# Strength recovery by damage removal: margin comments on a misplaced mean

A ground silicon die carries surface cracks, and a stress-relief step takes a uniform layer of depth $x$ off the ground face. How much must go to double the fracture stress? The attempt in lines (W1) to (W4) below is **wrong**: it works with the mean crack depth, although the deepest crack controls failure when all cracks feel the same stress.

## Beside the premises

**On the cracks.** The die is linear elastic. Each crack is sharp, long and straight, and runs into the die at right angles to the ground face. Its depth $a$ is measured from the present position of that face. A stress $\sigma$ parallel to the face and normal to the crack plane, counted positive in tension, opens the crack with the stress intensity factor

$$K=Y\sigma\sqrt{\pi a}. \tag{1}$$

We take the cracks as independent of one another and as loaded over their whole depth by the surface stress. The geometry factor $Y$ is taken as one constant for all cracks at all stages of removal. The die has no other flaws and no residual stress, so the relief step acts on the strength through the crack depths alone.

**On failure.** A crack stands still while $K<K_c$ and runs when $K$ reaches the toughness $K_c$, a constant. At fixed stress, (1) increases with $a$, so a crack that has started keeps running. One running crack therefore breaks the die. Setting $K=K_c$ gives the critical stress of a single crack,

$$s(a)=\frac{K_c}{Y\sqrt{\pi a}}. \tag{2}$$

**On removal.** The face moves inward by $x$, while the crack tips stay where they are and stay sharp. A crack of initial depth $a_i$ has depth $a_i-x$ for $x<a_i$ and is gone for $x\ge a_i$. Unless a comment says otherwise, every crack feels the same stress $\sigma$.

**On the numbers.** The die is $h_0$ = 100 µm thick, and its deepest crack after coarse grinding has $a_0$ = 5 µm. We assume $K_c$ = 0.9 MPa m$^{1/2}$ and $Y$ = 1.12. The shallower depths and all the counts in the following table are assumed as well, so the numerical results belong to this model die and are not measured properties of silicon.

| Initial depth (µm) | Number of cracks |
|---|---|
| 1.0 | 3 |
| 1.5 | 2 |
| 2.0 | 3 |
| 3.0 | 1 |
| 5.0 | 1 |

## The wrong attempt

**First step: summarise the damage.** The $N$ = 10 cracks have the mean depth

$$\bar a=\frac1N\sum_{i=1}^{N}a_i, \tag{W1}$$

which is 2 µm.

**Second step (wrong): let that depth stand for the die.** Removal shortens the representative crack to $\bar a-x$, and the die is supposed to break when

$$Y\sigma\sqrt{\pi(\bar a-x)}=K_c. \tag{W2}$$

**Third step (wrong by inheritance): solve for the stress.**

$$s_W(x)=\frac{K_c}{Y\sqrt{\pi(\bar a-x)}}. \tag{W3}$$

The subscript $W$ marks results of the wrong attempt. Before removal, (W3) gives 321 MPa.

**Fourth step (wrong answer): double it.** The condition $s_W(x)=2s_W(0)$ requires $\bar a-x=\bar a/4$, so

$$x_W=\tfrac34\,\bar a. \tag{W4}$$

The attempt thus claims that removing 1.50 µm raises the fracture stress to 641 MPa. Both the removal and the promised strength are wrong.

## Beside the answer: the symptom

**Put the answer back into (1).** After the removal $x_W$, the deepest crack still reaches 3.50 µm into the die. At the promised stress $s_W(x_W)$ its stress intensity would be

$$\frac{K}{K_c}=\sqrt{\frac{a_0-x_W}{\bar a-x_W}},$$

which is 2.65. That crack passed $K_c$ on the way up, so the die broke before the promised stress was reached. Even without removal the same check gives 1.58. The answer contradicts the failure criterion from which it was supposed to follow.

**Follow the formula a little further.** As $x$ approaches $\bar a$, (W3) grows without bound. Yet at $x=\bar a$ the die still holds cracks of depth 1 µm and 3 µm, and by (2) the deeper one runs at 262 MPa. Infinite strength in a die that is still cracked gives the slip away without any value of $K_c$ or $Y$.

**Add damage and watch the sign.** Suppose that the die receives an assumed 10 further cracks, each 0.5 µm deep. The mean falls to 1.25 µm, and $s_W(0)$ rises from 321 MPa to 406 MPa. Among independent cracks, however, a new crack adds a way to fail and takes none away. It cannot raise the strength.

**Averaging again does not cure it.** Once $x$ exceeds the smallest depth, $\bar a-x$ counts vanished cracks with negative depths. One might mend this by averaging over the surviving cracks at each $x$. Just before $x$ reaches 2 µm, that average is 0.800 µm. Then 3 cracks vanish together, leave the count, and the average jumps to 2 µm. The predicted strength drops from 507 MPa to 321 MPa at a moment when no crack has become deeper. The trouble lies in taking a mean at all.

## Beside (W2): the faulty line

**What the line says.** Line (W1) is a correct mean, and (W3) and (W4) follow correctly from (W2). To see what (W2) imposes, square (1) and average over the cracks at $x=0$:

$$\frac1N\sum_{i=1}^{N}K_i^2=\pi Y^2\sigma^2\,\bar a.$$

So (W2) sets the root mean square of the $K_i$ equal to $K_c$. Unless all the depths are equal, the largest $K_i$ lies above the root mean square and is then already beyond $K_c$.

**What it should say.** The die survives when $K_i<K_c$ holds for every crack. These are $N$ separate conditions, and a margin at one crack does not make up for an excess at another. Together they are equivalent to $\max_i K_i<K_c$. The maximum must replace the mean.

**Why the slip passes a quick check.** Both $\bar a$ and $a_0$ are lengths, so the dimensions are right. The inverse square root and the fraction $3/4$ are right too. The error sits in the length of which three quarters is taken.

## The mended derivation

**Take the smallest critical stress.** Under a rising load, the first crack to run is the one with the smallest value of (2). Since $s(a)$ decreases with $a$, this is the deepest crack. Subtracting the same $x$ from all depths preserves their order, so the crack that was deepest at the start remains deepest. With $a_0=\max_i a_i$,

$$s_f(x)=\min_{i:\,a_i>x}s(a_i-x)=\frac{K_c}{Y\sqrt{\pi(a_0-x)}},\qquad 0\le x<a_0. \tag{3}$$

This result passes the checks above. No crack exceeds $K_c$ below $s_f$, added shallow cracks leave $s_f$ unchanged, and $s_f$ rises continuously with $x$. It is finite as long as a crack remains. At $x=a_0$ the last crack is gone, and the range of (3) ends.

**Form the gain.** The constants $K_c$ and $Y$ cancel in the ratio

$$G=\frac{s_f(x)}{s_f(0)}=\sqrt{\frac{a_0}{a_0-x}}.$$

Squaring and solving for $x$ gives the removal needed for a gain $G\ge1$:

$$x_G=a_0\left(1-\frac1{G^2}\right). \tag{4}$$

**Doubling the strength requires removing three quarters of the depth of the deepest crack.** Removing half of that depth gains a factor $\sqrt2$, and tripling requires $8/9$ of it. Each further doubling takes three quarters of what is left. For the model die, doubling needs 3.75 µm and raises the fracture stress from 203 MPa to 406 MPa.

**Read the controlling depth from strengths.** The inverse square of (3) is linear in the removal:

$$\frac1{s_f^2}=\frac{\pi Y^2}{K_c^2}\,(a_0-x).$$

This straight line extrapolates to zero at $x=a_0$. The wrong formula gives a parallel line that reaches zero at $\bar a$, so the slope cannot tell the two apart, but the intercept can. Two dies with the same cracks, one broken as ground and one after a removal $x>0$, fix the intercept as $a_0=x/(1-G^{-2})$.

**On the word "stressed".** For this comment, let crack $i$ feel the stress $w_i\sigma$, with a fixed weight $w_i$ and a reference stress $\sigma$. Cracks with $w_i\le0$ are not opened and drop out. For the others $K_i^2=\pi Y^2\sigma^2w_i^2(a_i-x)$, so the reference stress at failure is

$$s_f(x)=\frac{K_c}{Y\sqrt{\pi D(x)}},\qquad D(x)=\max_i\,w_i^2(a_i-x).$$

A gain $G$ requires $w_i^2(a_i-x)\le D(0)/G^2$ for each of them, and hence

$$x_G=\max_i\left[a_i-\frac{D(0)}{G^2w_i^2}\right]. \tag{5}$$

Equal weights return (4). With unequal weights the controlling crack can change during removal. Assume $w$ = 0.6 for the deepest crack and weight 1 for the rest. The crack of depth $a'$ = 3 µm then controls at first, because $w^2a_0$ is just 1.80 µm. The two exchange roles where $a'-x=w^2(a_0-x)$, at 1.875 µm. Doubling needs 2.92 µm by (5), more than the 2.25 µm that is three quarters of $a'$. When one crack $j$ controls both before and after the removal, its weight cancels in $w_j^2(a_j-x)=w_j^2a_j/4$, and doubling takes three quarters of that crack's initial depth.

## Beside the numbers: the size of the error

**The error in strength grows with removal.** Return to equal stress on all cracks. Dividing (W3) by (3) gives

$$E(x)=\frac{s_W(x)}{s_f(x)}=\sqrt{\frac{a_0-x}{\bar a-x}},\qquad \frac{d(E^2)}{dx}=\frac{a_0-\bar a}{(\bar a-x)^2},$$

for $0\le x<\bar a$. Whenever $\bar a<a_0$, the factor $E$ starts above 1 and increases. The attempt overstates the strength, and by a larger factor the more is removed.

**The error in removal is set by one ratio.** Write $\rho=\bar a/a_0$, which is 0.400 here. The wrong removal is the fraction $\rho$ of the one needed, and the gain that it delivers is

$$G(x_W)=\left(1-\tfrac34\rho\right)^{-1/2}.$$

This equals 2 for $\rho=1$, when all cracks are equally deep, and is smaller for $\rho<1$. For the model die the comparison is as follows.

| Quantity | Wrong attempt | Mended | Wrong ÷ mended |
|---|---|---|---|
| Fracture stress as ground (MPa) | 321 | 203 | 1.58 |
| Removal for doubling (µm) | 1.50 | 3.75 | 0.400 |
| Fracture stress after removing $x_W$ (MPa) | 641 | 242 | 2.65 |
| Gain after removing $x_W$ | 2 | 1.20 | 1.67 |

The last column depends on $\rho$ alone, so it is independent of the assumed $K_c$ and $Y$. The attempt removes 2.25 µm too little, and it gains 19.5 % where it promised a doubling.

**The promised stress costs more still.** The correct doubling ends at 406 MPa, below the promised 641 MPa, because the attempt also started too high. To reach the promised stress, the deepest crack must be cut down to $\bar a/4$. That takes a removal of $a_0-\bar a/4$, or 4.50 µm, which is 3 times $x_W$.

How much must be removed to reach any chosen fracture stress? The plot shows (3) and (W3) solved for $x$ at $K_c$ = 0.9 MPa m$^{1/2}$ and $Y$ = 1.12, and each curve leaves zero at the strength that it assigns to the die as ground. Above 321 MPa the wrong removal falls short by the constant amount $a_0-\bar a$ = 3 µm, so it approaches $\bar a$ = 2 µm while the mended one approaches $a_0$ = 5 µm.

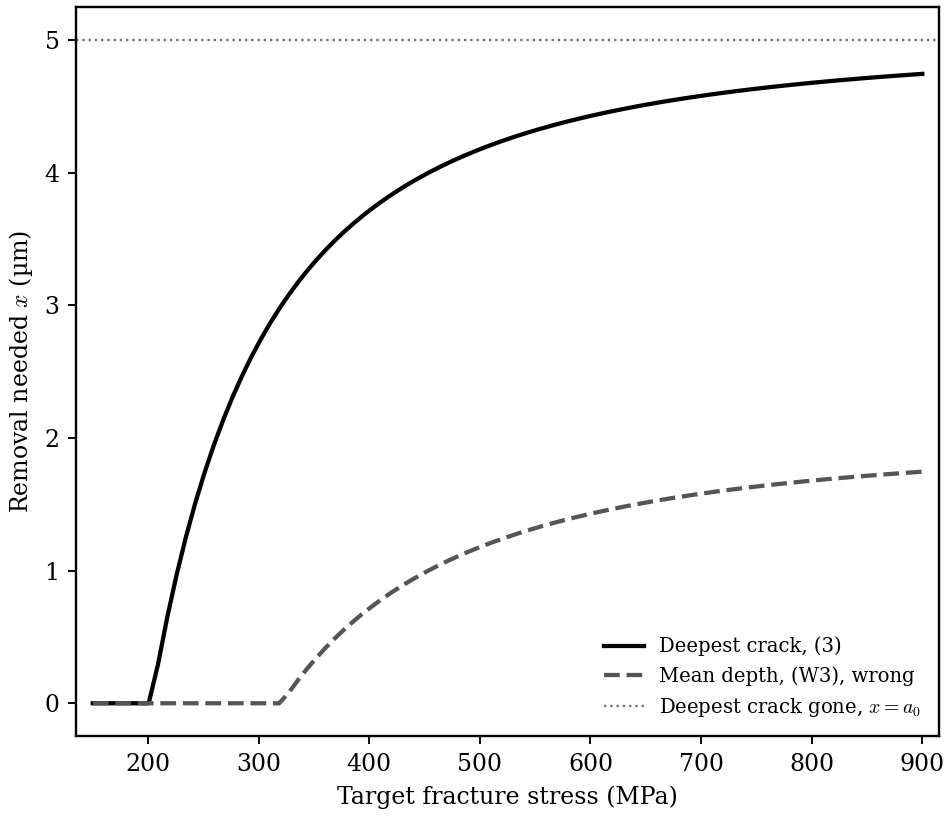

**Where the die thickness enters.** Equation (3) gives a stress, and the load that produces it depends on the remaining thickness $h=h_0-x$. In pure bending with the ground face in tension, the stress at height $z$ above the midplane is $2\sigma z/h$. The bending moment per unit width is then

$$M=\int_{-h/2}^{h/2}\frac{2\sigma z}{h}\,z\,dz=\frac{\sigma h^2}{6}.$$

Putting $\sigma=s_f$ gives the gain in breaking moment,

$$\frac{M_f(x)}{M_f(0)}=\sqrt{\frac{a_0}{a_0-x}}\left(1-\frac{x}{h_0}\right)^2. \tag{6}$$

Its logarithmic derivative is $1/[2(a_0-x)]-2/(h_0-x)$. This is positive throughout $0\le x<a_0$ when $h_0>4a_0$, as in this die, so the breaking moment rises steadily with removal. The wrong removal raises it by a factor of 1.16, and the removal that doubles the fracture stress raises it by 1.85. Setting (6) equal to 2 shows that doubling the breaking moment of the 100 µm die takes 3.94 µm, against the 1.50 µm of the wrong attempt.